# Time-dependent Riccati equation and adiabatic decoupling

## Statement

An electron of mass $m$ and charge $q=-e$ moves in classical potentials $\Phi$ and $\mathbf A$. In SI units, $\boldsymbol\pi=\mathbf p-q\mathbf A$ and $\mathbf E=-\nabla\Phi-\dot{\mathbf A}$, where a dot denotes $\partial/\partial t$. With the rest energy subtracted, the upper and lower spinors $\psi=(\varphi,\chi)$ obey the Dirac equation $i\hbar\dot\psi=h\psi$ with the blocks

$$h_{11}=q\Phi,\qquad h_{12}=h_{21}=c\,\boldsymbol\sigma\cdot\boldsymbol\pi,\qquad h_{22}=q\Phi-2mc^2 .$$

Here $\boldsymbol\sigma$ denotes the Pauli matrices. All operators are taken to be differentiable in time.

**1. Riccati equation.** The relation $\chi=X(t)\varphi$ is preserved for every $\varphi$ if and only if

$$i\hbar\dot X=h_{21}+h_{22}X-Xh_{11}-Xh_{12}X. \tag{1}$$

**2. Transformed Hamiltonian.** For any $X$, put $S=1+X^\dagger X$, $\tilde S=1+XX^\dagger$ and

$$U=\begin{pmatrix}1&-X^\dagger\\X&1\end{pmatrix}\begin{pmatrix}S^{-1/2}&0\\0&\tilde S^{-1/2}\end{pmatrix}.$$

This operator is unitary, and $\psi'=U^\dagger\psi$ evolves with

$$h'=U^\dagger hU-i\hbar U^\dagger\dot U,\qquad h'_{21}=\tilde S^{-1/2}\mathcal R\,S^{-1/2}, \tag{2}$$

where the residual $\mathcal R$ is the right side of (1) minus the left side. Thus $h'$ is block diagonal when (1) holds.

**3. Expansion.** The formal solution in powers of $1/c$, at fixed potentials, is

$$X=\frac{\boldsymbol\sigma\cdot\boldsymbol\pi}{2mc}-\frac{(\boldsymbol\sigma\cdot\boldsymbol\pi)^3}{8m^3c^3}-\frac{i\hbar q\,\boldsymbol\sigma\cdot\mathbf E}{4m^2c^3}+O(c^{-5}). \tag{3}$$

The part $-\dot{\mathbf A}$ of $\mathbf E$ comes from $\dot X$.

**4. Adiabatic and frozen decoupling.** Let $\Phi$ be static and let $\mathbf A$ have amplitude $A_0$ and angular frequency $\omega$. Define

$$a=\frac{eA_0}{mc},\qquad \eta=\frac{\hbar\omega}{2mc^2}.$$

The *adiabatic* $X_{\rm ad}(t)$ solves (1) at each instant with the left side set to zero. The *frozen* $X_0$ solves the static equation for $\mathbf A=0$. To leading order in $1/c$, their residuals, divided by the gap $2mc^2$, have the amplitudes $\eta a/2$ and $a/2$ respectively.

## Proof

**1.** With $\chi=X\varphi$, the upper row of the Dirac equation is $i\hbar\dot\varphi=(h_{11}+h_{12}X)\varphi$. The lower row is $i\hbar(\dot X\varphi+X\dot\varphi)=(h_{21}+h_{22}X)\varphi$. Eliminating $\dot\varphi$ gives (1).

**2.** Call the two factors of $U$ respectively $T$ and $N$. Since $T^\dagger T=\mathrm{diag}(S,\tilde S)$, $U$ is unitary. Inserting $\psi=U\psi'$ in the Dirac equation gives

$$h'=N\,(T^\dagger hT-i\hbar T^\dagger\dot T)\,N-i\hbar NT^\dagger T\dot N .$$

The last term is block diagonal. The lower row of $T^\dagger$ is $(-X,1)$ and the first column of $T$ is $(1,X)$, so the lower left block of the bracket is $\mathcal R$. Because $h'$ is Hermitian, both off-diagonal blocks vanish with $\mathcal R$. A state with $\chi=X\varphi$ then becomes $\psi'=(S^{1/2}\varphi,0)$, whence

$$h'_{11}=S^{1/2}(h_{11}+h_{12}X)S^{-1/2}+i\hbar\,(\partial_tS^{1/2})\,S^{-1/2}. \tag{4}$$

**3.** Rearrange (1) as

$$2mc^2X=c\,\boldsymbol\sigma\cdot\boldsymbol\pi-cX(\boldsymbol\sigma\cdot\boldsymbol\pi)X+[q\Phi,X]-i\hbar\dot X .$$

The leading term is $X=\boldsymbol\sigma\cdot\boldsymbol\pi/2mc$. Inserted on the right, it gives the cubic term of (3), and the last two terms combine through

$$[q\Phi,\boldsymbol\sigma\cdot\boldsymbol\pi]-i\hbar\,\boldsymbol\sigma\cdot\dot{\boldsymbol\pi}=i\hbar q\,\boldsymbol\sigma\cdot(\nabla\Phi+\dot{\mathbf A})=-i\hbar q\,\boldsymbol\sigma\cdot\mathbf E .$$

Each further iteration adds a factor $c^{-2}$.

**4.** By the two definitions,

$$\mathcal R_{\rm ad}=-i\hbar\dot X_{\rm ad},\qquad \mathcal R_0=-qc\,[\boldsymbol\sigma\cdot\mathbf A-X_0(\boldsymbol\sigma\cdot\mathbf A)X_0].$$

Their leading terms are $i\hbar q\,\boldsymbol\sigma\cdot\dot{\mathbf A}/2mc$ and $-qc\,\boldsymbol\sigma\cdot\mathbf A$. Division by $2mc^2$ gives the stated amplitudes.

## A two-level model in closed form

Take $\Phi=0$, zero canonical momentum and the uniform rotating potential $\mathbf A=A_0(\cos\omega t,\sin\omega t,0)$, with $\eta<1$. The four Dirac components separate into the pairs $(\varphi_\uparrow,\chi_\downarrow)$ and $(\varphi_\downarrow,\chi_\uparrow)$, labelled $s=+1$ and $s=-1$. Each pair has the Hamiltonian

$$h_s=mc^2\begin{pmatrix}0&a\,e^{-is\omega t}\\a\,e^{is\omega t}&-2\end{pmatrix}.$$

Within a pair, $X$ is a number. Try $X=z\,e^{is\omega t}$ with a real constant $z$, and write $d_s=1-s\eta$. Equation (2) gives

$$h'_{11}=2mc^2\,\frac{az-d_sz^2}{1+z^2},\qquad h'_{21}=mc^2\,\frac{a-2d_sz-az^2}{1+z^2}\,e^{is\omega t}. \tag{5}$$

The frequency enters $d_s$ through the term $-i\hbar U^\dagger\dot U$, which contributes $s\hbar\omega z^2/(1+z^2)$ to $h'_{11}$.

The Riccati equation is therefore the quadratic $az^2+2d_sz-a=0$. Its root that vanishes with the field, and the resulting quasienergy $\varepsilon_s=h'_{11}$, are

$$\xi_s=\frac{a}{d_s+r_s},\qquad \varepsilon_s=mc^2a\,\xi_s=mc^2(r_s-d_s),\qquad r_s=\sqrt{d_s^2+a^2}. \tag{6}$$

The adiabatic value follows on setting $\eta=0$: $\xi_{\rm ad}=a/(1+r_0)$ with $r_0=\sqrt{1+a^2}$. The frozen value is $z=0$.

### Comparison with the expansion

Since $a\propto c^{-1}$ and $\eta\propto c^{-2}$, (6) expands as

$$\xi_s=\frac a2-\frac{a^3}{8}+\frac{s\eta a}{2}+O(c^{-5}).$$

In pair $s$, the operator $\boldsymbol\sigma\cdot\boldsymbol\pi$ has the element $mca\,e^{is\omega t}$, and $\boldsymbol\sigma\cdot\mathbf E$ has the element $-is\omega A_0e^{is\omega t}$. The three terms of (3) thus reproduce these three terms in order. As $\Phi=0$, the whole electric term is due to $\dot X$.

In the model $S$ is constant and commutes with $h_{12}X$, so (4) reduces to $h'_{11}=h_{12}X$. With (3) and $\boldsymbol\pi\cdot\mathbf E=0$,

$$h'_{11}=\frac{\boldsymbol\pi^2}{2m}-\frac{(\boldsymbol\pi^2)^2}{8m^3c^2}+\frac{\hbar q}{4m^2c^2}\,\boldsymbol\sigma\cdot(\boldsymbol\pi\times\mathbf E)+O(c^{-4}).$$

The last term shown is the spin–orbit coupling. It equals $\hbar\omega a^2\sigma_z/4$ and splits the two pairs by $\hbar\omega a^2/2$. The closed form (6) gives, at order $a^2$,

$$\varepsilon_+-\varepsilon_-=\frac{\hbar\omega a^2}{2(1-\eta^2)}. \tag{7}$$

### Error of the two approximations

The substitution $\psi=D\tilde\psi$ with $D=\mathrm{diag}(1,e^{is\omega t})$ replaces $h_s$ by the constant matrix

$$K=mc^2\begin{pmatrix}0&a\\a&-2d_s\end{pmatrix},$$

whose eigenvalues differ by $2mc^2r_s$. Moreover $U=DOD^\dagger$, with $O$ a constant real rotation. Hence $D^\dagger\psi'$ evolves with $O^{\mathsf T}KO$, which has the same eigenvalues and an off-diagonal element of modulus $\lvert h'_{21}\rvert$. By Rabi's formula, a state that starts in the upper component of $\psi'$ is found in the lower one with probability

$$P(t)=P_{\max}\sin^2\frac{mc^2r_st}{\hbar},\qquad P_{\max}=\left(\frac{\lvert h'_{21}\rvert}{mc^2r_s}\right)^2 .$$

Inserting the three values of $z$ in (5) gives:

| Choice | $h'_{11}/mc^2$ | $\lvert h'_{21}\rvert/2mc^2$ | $P_{\max}$ |
|---|---|---|---|
| Riccati, $z=\xi_s$ | $r_s-d_s$ | $0$ | $0$ |
| Adiabatic, $z=\xi_{\rm ad}$ | $r_0-1+s\eta(1-1/r_0)$ | $\eta a/2r_0$ | $(\eta a/r_0r_s)^2$ |
| Frozen, $z=0$ | $0$ | $a/2$ | $(a/r_s)^2$ |

The couplings agree with statement 4. As $\eta\to0$, the adiabatic leakage vanishes at any $a$, whereas the frozen leakage tends to $a^2/(1+a^2)$. Freezing $X$ therefore requires a small $a$ even for a slow field.

Both leakages grow as $a^2$ in a weak field, but the frozen one saturates at 1, whereas the adiabatic one peaks near $a=1$ at about $\eta^2/4$ and then falls. The curves show $P_{\max}$ against $a$ for the pair $s=+1$ at fixed $\eta$ = 0.0117, that is, $\hbar\omega$ = 12 keV. The vertical line marks $a$ = 3.22 × 10⁻⁵, the value in the X-ray example below.

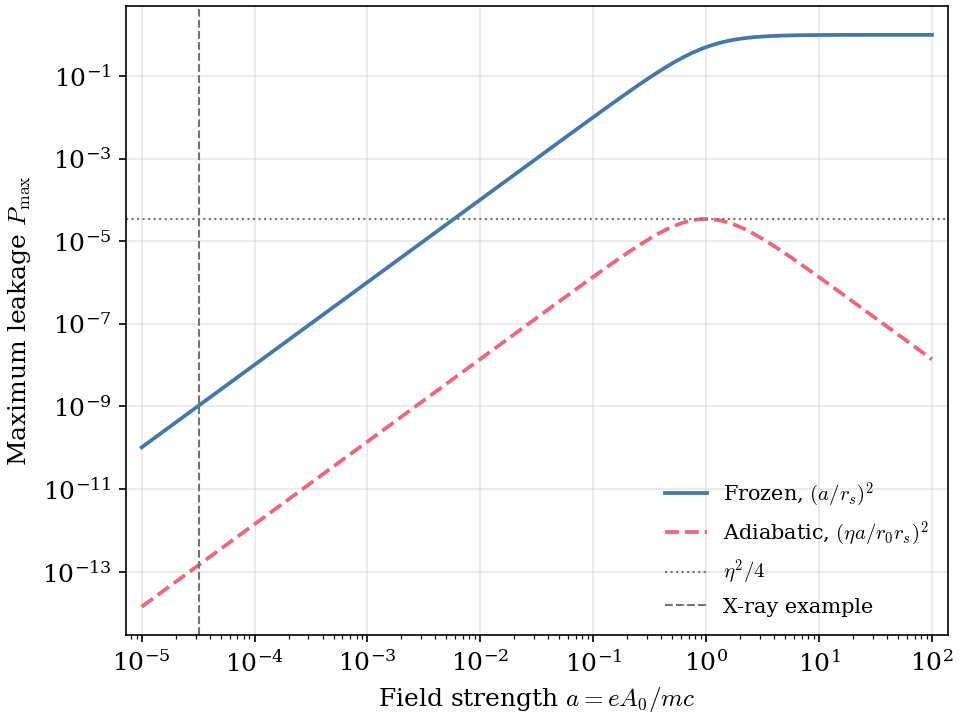

The adiabatic $h'_{11}$ agrees with $\varepsilon_s$ through first order in $\eta$, provided $-i\hbar U^\dagger\dot U$ is kept. Without that term it has no spin splitting. The frozen $h'_{11}$ lacks both the splitting and the term $e^2A_0^2/2m$.

## Numbers at an X-ray frequency

Take $\hbar\omega$ = 12 keV, the photon energy set for absorption at the Au L₃ edge, and an assumed field amplitude $\omega A_0$ = 1000 V/nm. The results belong to the model, which contains no nuclear potential. Its two parameters are $\eta$ = 0.0117 and $a$ = 3.22 × 10⁻⁵.

| Quantity | $s=+1$ | $s=-1$ |
|---|---|---|
| $\xi_s/\xi_{\rm ad}-1$ (%) | 1.19 | −1.16 |
| $\varepsilon_s$ (meV) | 0.26773 | 0.26151 |
| Adiabatic $h'_{11}$ (meV) | 0.26769 | 0.26148 |
| $P_{\max}$, adiabatic | 1.46 × 10⁻¹³ | 1.39 × 10⁻¹³ |
| $P_{\max}$, frozen | 1.06 × 10⁻⁹ | 1.01 × 10⁻⁹ |

The electric term of (3) predicts the relative deviation $s\eta$, or ±1.17 %, for the first row. The splitting $\varepsilon_+-\varepsilon_-$ is 0.00621 meV. It exceeds the spin–orbit value $\hbar\omega a^2/2$ by the factor 1.000138, in agreement with (7). Letting $X$ follow the field adiabatically lowers the leakage of the frozen choice by the factor $\eta^2/r_0^2$ = 1.38 × 10⁻⁴.